Dear Jonas,

The guided crosstalk wave on your air-coupled polymer-plate array carries enough information to give both the stiffness and the mass of the cells, without a separate measurement of either. Below I derive the relation between wavenumber and frequency, turn it into a straight line, fit that line to a set of readings, and follow the errors through to the answer. The readings were made for this exercise and rounded as data are. The array is a model system.

\section*{The wave and its premises}

The array fills the plane $z=0$, and gas fills $z>0$. The pitch is taken to be short compared with the length over which the wave varies, so that the area-averaged displacement $w(x,t)$, positive into the gas, is a smooth function. Each cell reacts to the pressure on it alone. With $M$ the mass and $K$ the stiffness per area, and $p$ the acoustic pressure,
\begin{equation}
M\,\frac{\partial^2 w}{\partial t^2}+K\,w=-p(x,0,t).
\end{equation}
The pressure behind the plates is constant, and damping is left out of the model. The gas is inviscid, at rest apart from the wave, and linear, with density $\rho$ and sound speed $c$. A wave bound to the surface has the form
\begin{equation}
p=P\,e^{i(qx-\omega t)}\,e^{-\kappa z},\qquad \kappa>0 ,
\end{equation}
where the real part is understood. The wave equation in the gas requires
\begin{equation}
\kappa^2=q^2-\frac{\omega^2}{c^2}.
\end{equation}
At the surface the gas moves with the plates, so $\rho\,\partial^2 w/\partial t^2=-\partial p/\partial z$, which gives $-\rho\omega^2 w=\kappa p$. Inserting $p=-\rho\omega^2w/\kappa$ into the equation of motion yields
\begin{equation}
K-M\omega^2=\frac{\rho\,\omega^2}{\kappa},
\end{equation}
and therefore
\begin{equation}
q^2=\frac{\omega^2}{c^2}+\left[\frac{\rho\,\omega^2}{K-M\omega^2}\right]^2 .
\end{equation}
The squared form hides the sign of $\kappa$, so the condition $\kappa>0$ must be kept beside it. It holds for $0<\omega<\omega_0$ with $\omega_0=\sqrt{K/M}$. Above $\omega_0$ the solution would grow away from the surface. At $\omega_0$ itself the equation of motion gives $p=0$ at the surface, hence $P=0$ and $w=0$. The bound wave thus exists below $f_0=\omega_0/2\pi$, the resonance frequency of a cell without gas loading, and not at or above it.

\section*{The readings}

Drive one edge row at a fixed frequency and record the phase of the rows further along, where the bound wave travelling away from the source is taken to be the sole signal. The phase then grows by $qa$ from row to row, with $a$ the pitch, and its slope gives $q$. The readings are:

\begin{center}
\begin{tabular}{cc}
$f$ (kHz) & $q$ (rad/mm)\\ \hline
65 & 1.28\\
70 & 1.40\\
75 & 1.57\\
80 & 1.85\\
85 & 2.34\\
90 & 3.86
\end{tabular}
\end{center}

Each $q$ has a standard error $\sigma_q=0.01$ rad/mm, rounding included. The errors are taken as independent with zero mean, and the frequencies as free of error. For the gas I assume $\rho=1.2$ kg/m$^3$ and $c=340$ m/s, and for the array an assumed pitch of 0.1 mm. The largest phase step between neighbouring rows is then 0.39 rad. It lies below $\pi$, so a forward wave with $0<qa<\pi$ can be unwrapped without ambiguity.

The unknowns are $K$ and $M$.

\section*{A straight line}

From each reading form
\begin{equation}
x=(2\pi f)^2,\qquad \kappa=\sqrt{q^2-\frac{x}{c^2}},\qquad Y=\frac{\rho\,x}{\kappa}.
\end{equation}
The surface condition then reads
\begin{equation}
Y=K-Mx .
\end{equation}
The intercept is the stiffness, the slope is minus the mass, and the line crosses zero at $x=\omega_0^2$.

The errors of $Y$ are not equal. At fixed frequency $\kappa\,\delta\kappa=q\,\delta q$, and $\delta Y/Y=-\delta\kappa/\kappa$, so that
\begin{equation}
\delta Y=-\frac{Y q}{\kappa^2}\,\delta q,\qquad
\sigma_Y=\frac{Y q}{\kappa^2}\,\sigma_q .
\end{equation}
When $q$ is close to $\omega/c$, $\kappa^2$ is a small difference of two larger numbers, and the error is magnified. The transformed data show this:

\begin{center}
\begin{tabular}{cccc}
$f$ (kHz) & $\kappa$ (1/mm) & $Y$ (MPa/m) & $\sigma_Y$ (MPa/m)\\ \hline
65 & 0.442 & 453 & 30\\
70 & 0.535 & 434 & 21\\
75 & 0.738 & 361 & 10\\
80 & 1.11 & 273 & 4.1\\
85 & 1.73 & 197 & 1.5\\
90 & 3.48 & 110 & 0.35
\end{tabular}
\end{center}

The relative error of $Y$ falls from 6.5\,\% at the lowest frequency to 0.32\,\% at the highest. An unweighted fit would treat these two points alike, so I weight each point by $g_i=1/\sigma_{Y,i}^2$.

\section*{The fit}

Minimise
\begin{equation}
\chi^2=\sum_i g_i\,(Y_i-K+Mx_i)^2 .
\end{equation}
With the sums
\begin{equation}
S_n=\sum_i g_i x_i^n,\qquad T_n=\sum_i g_i x_i^n Y_i,\qquad D=S_0S_2-S_1^2,
\end{equation}
the two conditions for a minimum are $T_0=KS_0-MS_1$ and $T_1=KS_1-MS_2$. Their solution is
\begin{equation}
K=\frac{S_2T_0-S_1T_1}{D},\qquad M=\frac{S_1T_0-S_0T_1}{D}.
\end{equation}
The readings give
\begin{equation}
K=907\ \text{MPa/m},\qquad M=2.491\ \text{g/m}^2,
\end{equation}
and from them
\begin{equation}
f_0=\frac{1}{2\pi}\sqrt{\frac{K}{M}}=96.02\ \text{kHz}.
\end{equation}
This lies above every frequency in the table, as the bound wave requires. The minimum is $\chi^2=4.3$. Six points and two fitted parameters leave four degrees of freedom. For Gaussian errors and to first order in them, $\chi^2$ then has mean 4 and standard deviation $\sqrt8$. The value found is within one standard deviation of the mean, so the scatter gives no reason to reject the line.

The plot below shows the frequency of the bound wave against its wavenumber, calculated with the fitted $K$ and $M$ and with $\rho=1.2$ kg/m$^3$ and $c=340$ m/s, together with the six readings. The readings follow the curve, which flattens as $q$ grows and approaches $f_0$ from below.

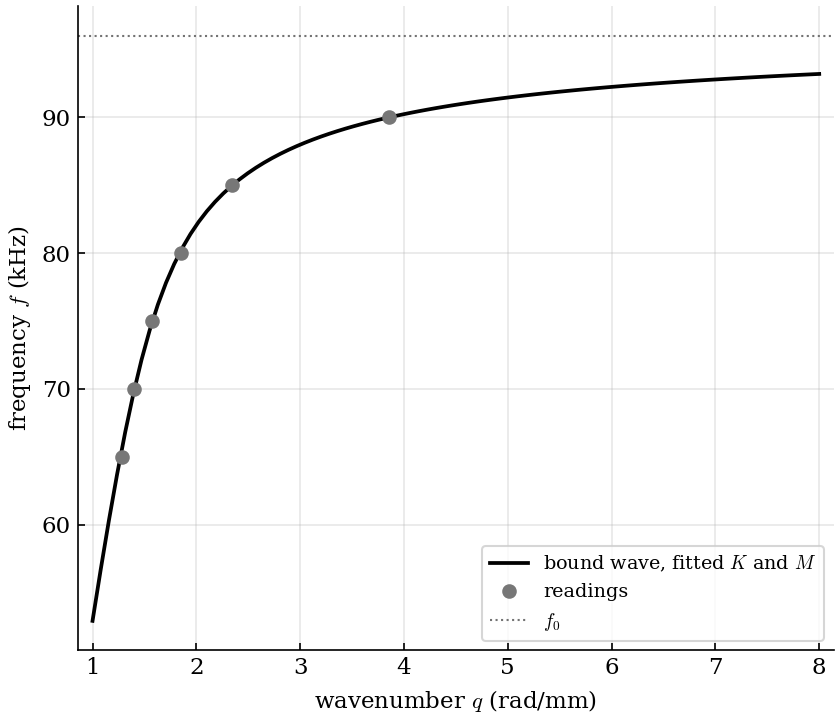

\section*{How reading errors carry through}

The weights themselves contain the data. A change in a weight, however, enters the conditions for the minimum multiplied by a residual, which is already of first order in the errors. To first order the weights may therefore be held fixed, and $K$ and $M$ are linear in the $Y_i$:
\begin{equation}
\delta K=\sum_i \frac{g_i(S_2-S_1x_i)}{D}\,\delta Y_i,\qquad
\delta M=\sum_i \frac{g_i(S_1-S_0x_i)}{D}\,\delta Y_i .
\end{equation}
The $\delta Y_i$ are independent with variance $1/g_i$. Squaring, averaging and collecting the sums gives
\begin{equation}
\sigma_K^2=\frac{S_2}{D},\qquad \sigma_M^2=\frac{S_0}{D},\qquad
\mathrm{cov}(K,M)=\frac{S_1}{D}.
\end{equation}
In numbers, $\sigma_K=11$ MPa/m and $\sigma_M=0.034$ g/m$^2$. The correlation coefficient $S_1/\sqrt{S_0S_2}$ is 0.9995: an overestimate of the stiffness comes with an overestimate of the mass.

This matters for $f_0$. The fitted line at a general $x$ has the variance $\sigma_K^2+x^2\sigma_M^2-2x\,\mathrm{cov}(K,M)$, which can be rearranged as
\begin{equation}
\sigma_{\rm line}^2(x)=\frac{1}{S_0}+\frac{S_0}{D}\,(x-\bar x)^2,\qquad \bar x=\frac{S_1}{S_0}.
\end{equation}
The line is best known at $\bar x$, which corresponds to 89.7 kHz. Shifting the line by $\delta Y$ at its zero moves the zero by $\delta x=\delta Y/M$. Since $\omega_0^2=K/M$ and $f_0$ goes as the square root of $\omega_0^2$,
\begin{equation}
\frac{\sigma_{f_0}}{f_0}=\frac{\sigma_{\rm line}(\omega_0^2)}{2K}.
\end{equation}
The result is $\sigma_{f_0}=0.085$ kHz. Had you combined $\sigma_K$ and $\sigma_M$ as if they were independent, you would have found an error 10 times as large. Please keep the covariance whenever you pass these parameters on.

\section*{How errors of the gas constants carry through}

Errors in $\rho$ and $c$ are shared by all points, and more readings in the same gas don't average them out.

The density is a common factor of all $Y_i$ and $\sigma_{Y,i}$. Hence $K$ and $M$ are both proportional to the assumed $\rho$, while $f_0$ does not depend on it.

The sound speed enters through $\kappa$. At fixed $q$ and $x$, $\kappa\,\delta\kappa=x\,\delta c/c^3$, so
\begin{equation}
\delta Y_i=-\frac{Y_i x_i}{c^3\kappa_i^2}\,\delta c .
\end{equation}
Put these shifts into the linear formulas for $\delta K$ and $\delta M$. For an increase of $c$ by 1 m/s they give
\begin{equation}
\delta K=-6.5\ \text{MPa/m},\qquad
\delta M=-0.020\ \text{g/m}^2 ,
\end{equation}
and, from $\delta f_0/f_0=\tfrac12(\delta K/K-\delta M/M)$, a shift of $f_0$ by 0.044 kHz. Too high a sound speed therefore makes the plates look too soft and too light, and their resonance too high.

Now take assumed standard errors of 1 m/s for $c$ and 1\,\% for $\rho$, independent of each other and of the readings. Adding the squares gives the final result for the model array:
\begin{align}
K&=907\pm 15\ \text{MPa/m},\\
M&=2.491\pm 0.046\ \text{g/m}^2,\\
f_0&=96.02\pm 0.10\ \text{kHz}.
\end{align}

\section*{A reading that can contradict the fit}

Take one more reading at 82 kHz, a frequency absent from the table. The fitted parameters predict
\begin{equation}
q=\sqrt{\frac{x}{c^2}+\left(\frac{\rho x}{K-Mx}\right)^2}=1.995\ \text{rad/mm}.
\end{equation}
Inverting the relation between $\delta Y$ and $\delta q$ gives the error of this prediction at fixed $c$,
\begin{equation}
\sigma_{\rm pred}=\frac{\kappa^2}{qY}\,\sigma_{\rm line}(x)=0.006\ \text{rad/mm}.
\end{equation}
The density needs no such proviso: $K$ and $M$ scale with $\rho$, so $\rho$ cancels from the predicted $q$. The new reading has its own error $\sigma_q$, independent of the old ones, and the difference between reading and prediction has the standard error $\sqrt{\sigma_{\rm pred}^2+\sigma_q^2}=0.012$ rad/mm. A difference of more than twice this amount would speak against the premises: local reaction, a smooth displacement, no damping, a single bound wave, or the value of $c$.

Yours,

Lena